Dear Marta,

If Auger recombination alone removes the pairs after your pulse, the pair density $n(t)$ at a delay $t$ obeys
\begin{equation}
n(t)<\frac{1}{\sqrt{2Ct}},
\label{eq:claim}
\end{equation}
where $C$ is the Auger coefficient. The fluence does not appear in this bound. Below I derive it, then work out how fast the density forgets its initial value, what that does to an attempt to infer the initial value from a late reading, and what the lattice still remembers.

These are the premises.
\begin{enumerate}
\item The excited layer is uniform. Electrons and holes have the same density $n$, and no carriers flow into or out of the layer.
\item The pulse is over at $t=0$, when the density is $n_0$, with $0<n_0<\infty$. For $t>0$ nothing creates pairs: there is no further absorption, no thermal generation and no impact ionisation.
\item Pairs disappear by Auger recombination alone. An electron and a hole recombine, and a third carrier takes up the energy. With electron density $n_e$ and hole density $n_h$, the number of events per volume and time is $C_n n_e^2 n_h$ when the third carrier is an electron and $C_p n_e n_h^2$ when it is a hole. Both coefficients are positive constants.
\end{enumerate}

Each event removes one electron from the conduction band and one hole from the valence band, while the third carrier stays in its own band. One event therefore costs one pair. Setting $n_e=n_h=n$ and adding the two rates gives
\begin{equation}
\frac{dn}{dt}=-Cn^3,\qquad C=C_n+C_p .
\label{eq:rate}
\end{equation}
This fixes the convention for $C$: it is the coefficient of the total pair loss, with the dimension of length to the sixth power over time.

To integrate \eqref{eq:rate}, follow the inverse square of the density. As long as $n>0$, the chain rule gives
\begin{equation}
\frac{d}{dt}\,\frac{1}{n^2}=-\frac{2}{n^3}\,\frac{dn}{dt}=2C .
\label{eq:inverse}
\end{equation}
The inverse square grows at a constant rate, so integration from $0$ to $t$ yields
\begin{equation}
\frac{1}{n(t)^2}=\frac{1}{n_0^2}+2Ct .
\label{eq:sum}
\end{equation}
The division by $n^3$ needs $n>0$, and this holds at every finite time. Suppose that $n$ first reached zero at some time $t_1$. Equation \eqref{eq:sum} would hold at all earlier times, and as $t$ approaches $t_1$ it gives $n\to(1/n_0^2+2Ct_1)^{-1/2}$, which is positive. That contradicts the continuity of $n$. Taking the positive root, we have
\begin{equation}
n(t)=\frac{n_0}{\sqrt{1+2Cn_0^2t}} .
\label{eq:solution}
\end{equation}

The ceiling follows at once. In \eqref{eq:sum} the term $1/n_0^2$ is positive, so $1/n^2>2Ct$ for every $t>0$, and this is \eqref{eq:claim}. The bound cannot be lowered without information about $n_0$, because at fixed $t$
\begin{equation}
\lim_{n_0\to\infty}n(t)=\frac{1}{\sqrt{2Ct}}\equiv n_c(t) .
\label{eq:ceiling}
\end{equation}
A sufficiently strong excitation brings the density as close to $n_c$ as you like, and no finite excitation reaches it. The history of the pulse does not matter either: whatever happened before $t=0$ enters through the single number $n_0$, which has dropped out of the bound. The delay in $n_c$ must accordingly be counted from the end of the pulse.

The ceiling becomes informative after a definite time. Define
\begin{equation}
\tau_0=\frac{1}{2Cn_0^2},
\label{eq:tau}
\end{equation}
so that $n=n_0/\sqrt{1+t/\tau_0}$ and $n_c=n_0\sqrt{\tau_0/t}$. For $t<\tau_0$ the ceiling lies above $n_0$, and the statement $n\le n_0$ is the sharper one. For $t>\tau_0$ the ceiling lies below $n_0$. Equation \eqref{eq:sum} joins the two regimes, since it reads $1/n^2=1/n_0^2+1/n_c^2$. The sum of two positive terms is larger than the larger term and at most twice that term, so for $t>0$
\begin{equation}
\frac{\min(n_0,n_c)}{\sqrt2}\le n(t)<\min(n_0,n_c) .
\label{eq:bracket}
\end{equation}
Equality on the left occurs at $t=\tau_0$, where $n_0=n_c$.

Now to the memory. Measure it by the relative change of the density at a fixed delay per relative change of the initial density,
\begin{equation}
S(t)=\frac{\partial\ln n(t)}{\partial\ln n_0} .
\label{eq:defS}
\end{equation}
From \eqref{eq:solution}, $\ln n=\ln n_0-\tfrac12\ln(1+2Cn_0^2t)$. Differentiating with respect to $\ln n_0$ gives
\begin{equation}
S(t)=1-\frac{2Cn_0^2t}{1+2Cn_0^2t}=\frac{1}{1+t/\tau_0}=\left(\frac{n(t)}{n_0}\right)^2 .
\label{eq:S}
\end{equation}
At $t=0$ the sensitivity is 1, at $t=\tau_0$ it is $1/2$, and at long delay it tends to zero as $\tau_0/t$. The time $\tau_0$ is thus the memory time of the initial density, and it is inversely proportional to $n_0^2$: a stronger excitation is forgotten sooner.

The sensitivity describes small changes of $n_0$. For large ones, compare two shots with initial densities $n_a<n_b$ and call the memory time of the weaker shot $\tau_a=1/(2Cn_a^2)$. By \eqref{eq:sum} the stronger shot keeps the higher density at every delay, and by \eqref{eq:claim} it stays below $n_c$. Hence
\begin{equation}
1<\frac{n_b(t)}{n_a(t)}<\frac{n_c(t)}{n_a(t)}=\sqrt{1+\frac{\tau_a}{t}}<1+\frac{\tau_a}{2t} .
\label{eq:window}
\end{equation}
The last step uses $(1+y/2)^2=1+y+y^2/4>1+y$ for $y>0$. All shots that start above $n_a$ are therefore squeezed into a window whose relative width is less than $\tau_a/(2t)$, however strong they were.

The reason lies in the time it takes to come down from a high density. Separating variables in \eqref{eq:rate}, the descent from $n_0$ to $n$ takes
\begin{equation}
t=\int_{n}^{n_0}\frac{dn'}{Cn'^3}<\int_{n}^{\infty}\frac{dn'}{Cn'^3}=\frac{1}{2Cn^2} .
\label{eq:descent}
\end{equation}
Even a descent from infinite density would take a finite time, and solving this inequality for $n$ returns the ceiling. Compare a linear loss $dn/dt=-n/\tau$ with constant $\tau$. There the descent takes $\tau\ln(n_0/n)$, which grows without bound as $n_0$ increases, so there is no ceiling. The ratio of two densities then keeps its initial value at all times.

For your analysis the reverse question matters: what does a reading of $n$ at delay $t$ say about $n_0$? Solving \eqref{eq:sum} for $n_0$ gives
\begin{equation}
n_0=\frac{n}{\sqrt{1-2Cn^2t}} .
\label{eq:back}
\end{equation}
Within the premises the initial density can thus be recovered from a perfect reading. An imperfect one is punished. At fixed $t$ and $C$, the inverse of \eqref{eq:S} gives
\begin{equation}
\frac{\partial\ln n_0}{\partial\ln n}=1+\frac{t}{\tau_0},
\label{eq:amplify}
\end{equation}
so a small relative error of the reading is multiplied by $1+t/\tau_0$. A reading at or above $n_c$ makes the root in \eqref{eq:back} vanish or become imaginary, and then no finite $n_0$ fits. Such a reading means that the reading itself, the value of $C$, the zero of the delay or one of the premises is wrong.

You may object that Auger recombination need not be the sole loss. Replace the third premise by
\begin{equation}
\frac{dn}{dt}=-Cn^3-L,\qquad L\ge0,
\label{eq:extra}
\end{equation}
where $L$ is the rate of any further pair loss in the uniform layer. As long as $n>0$, the step that led to \eqref{eq:inverse} now gives
\begin{equation}
\frac{d}{dt}\,\frac1{n^2}=2C+\frac{2L}{n^3}\ge2C .
\label{eq:extrainverse}
\end{equation}
Integration again yields $1/n^2\ge1/n_0^2+2Ct>2Ct$. Should $n$ reach zero, it stays there, because nothing creates pairs, and the bound holds trivially. The ceiling therefore survives every additional loss.

The complete loss of memory does not. Take $L=n/\tau$, a linear loss with constant lifetime $\tau$, and write $u=1/n^2$ and $u_0=1/n_0^2$. Equation \eqref{eq:extrainverse} becomes $du/dt=2C+2u/\tau$, or
\begin{equation}
\frac{d}{dt}(u+C\tau)=\frac{2}{\tau}(u+C\tau) .
\end{equation}
The quantity in brackets grows exponentially, and therefore
\begin{equation}
\frac{1}{n^2}=\frac{e^{2t/\tau}}{n_0^2}+C\tau\left(e^{2t/\tau}-1\right) .
\label{eq:mixed}
\end{equation}
Since $\ln n=-\tfrac12\ln u$ and $\ln n_0=-\tfrac12\ln u_0$, the sensitivity is $S=\partial\ln u/\partial\ln u_0=u_0e^{2t/\tau}/u$. Inserting \eqref{eq:mixed},
\begin{equation}
S(t)=\frac{1}{1+Cn_0^2\tau\left(1-e^{-2t/\tau}\right)}
\;\longrightarrow\;\frac{1}{1+Cn_0^2\tau}\quad(t\to\infty) .
\label{eq:residual}
\end{equation}
The sensitivity falls to a positive limit and stops there. The ceiling needs a cubic loss that is present; the complete forgetting derived in \eqref{eq:S} used the premise that no linear loss accompanies it.

For annealing, one more quantity deserves attention: the heat. Return to the original three premises and add a fourth, that the band gap $E_g$ is constant. Before an Auger event, the recombining electron and hole hold the energy $E_g$ plus their kinetic energies. Afterwards all of this is kinetic energy of the third carrier, together with lattice vibrations if phonons take part. The kinetic energy of the carriers plus the vibrational energy of the lattice has therefore risen by $E_g$ per event. Up to time $t$ the heat released per volume in this way is
\begin{equation}
Q(t)=E_g\int_0^t Cn(t')^3\,dt'=E_g\left[n_0-n(t)\right],
\label{eq:heat}
\end{equation}
where the integral follows from \eqref{eq:rate}. The kinetic energy that the pairs already had at the end of the pulse is not included in $Q$. To see what the heat remembers, note that \eqref{eq:S} gives $\partial n/\partial n_0=(n/n_0)S=(n/n_0)^3$, so that
\begin{equation}
\frac{\partial Q}{\partial n_0}=E_g\left[1-\left(\frac{n(t)}{n_0}\right)^3\right] .
\label{eq:heatmemory}
\end{equation}
This starts at zero and rises towards $E_g$. While the density forgets how many pairs there were, the heat records them: each additional initial pair finally deposits one gap energy.

Here is the illustration for germanium excited to $n_0=$ 10²⁰ cm$^{-3}$. I take the assumed coefficient $C=$ 10⁻³¹ cm$^6$/s, so the densities below are those of a model of your layer. The memory time \eqref{eq:tau} is then 0.500 ns. I compare this shot with one that starts ten times higher, at 10²¹ cm$^{-3}$, with the same $C$. Equations \eqref{eq:solution} and \eqref{eq:ceiling} give the following densities, in cm$^{-3}$:

\begin{center}
\begin{tabular}{llll}
\hline
delay (ns) & weaker shot & stronger shot & ceiling $n_c$\\
\hline
0.1 & 9.1287 × 10¹⁹ & 2.1822 × 10²⁰ & 2.2361 × 10²⁰\\
1 & 5.7735 × 10¹⁹ & 7.0535 × 10¹⁹ & 7.0711 × 10¹⁹\\
10 & 2.1822 × 10¹⁹ & 2.2355 × 10¹⁹ & 2.2361 × 10¹⁹\\
\hline
\end{tabular}
\end{center}

At the first delay the ceiling still lies above the initial density of the weaker shot and does not constrain it. At 10 ns the initial ratio of 10 has shrunk to 1.024. The two densities then differ by 2.44 \%, within the limit of 2.50 \% set by \eqref{eq:window}.

The pair density $n(t)$ is plotted below against the delay on logarithmic axes, for the initial densities 10²⁰ and 10²¹ cm$^{-3}$ with $C=$ 10⁻³¹ cm$^6$/s, together with the ceiling $n_c$. Each shot stays near its initial density at first and then bends over to follow the ceiling from below, the stronger one earlier. The vertical line marks the memory time of the weaker shot, where its initial density equals the ceiling; beyond it the two shots draw together.

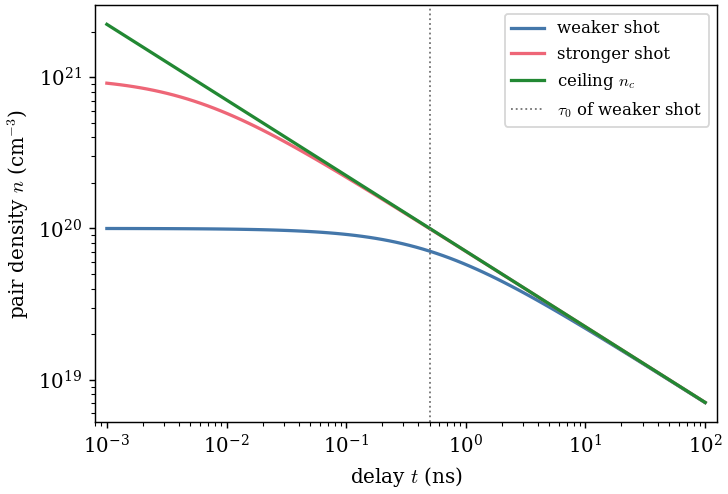

Now try to recover the initial density of the weaker shot from the reading at 10 ns. By \eqref{eq:amplify} a small relative error is multiplied by 21. If the reading is too low by 1 \%, equation \eqref{eq:back} returns 8.37 × 10¹⁹ cm$^{-3}$; if it is too high by the same amount, it returns 1.31 × 10²⁰ cm$^{-3}$. A reading too high by 2.47 \% sits on the ceiling and fits no finite initial density.

For the heat I hold the gap at the compiled value for germanium at 300 K, 0.66 eV (Wing, 2021). By 10 ns, Auger recombination in the model has released 8.27 J/cm$^3$ in the weaker shot and 103 J/cm$^3$ in the stronger one, a ratio of 12.5. At that delay the heat distinguishes your two shots far more clearly than the pair density does.

With best regards,\\
Henrik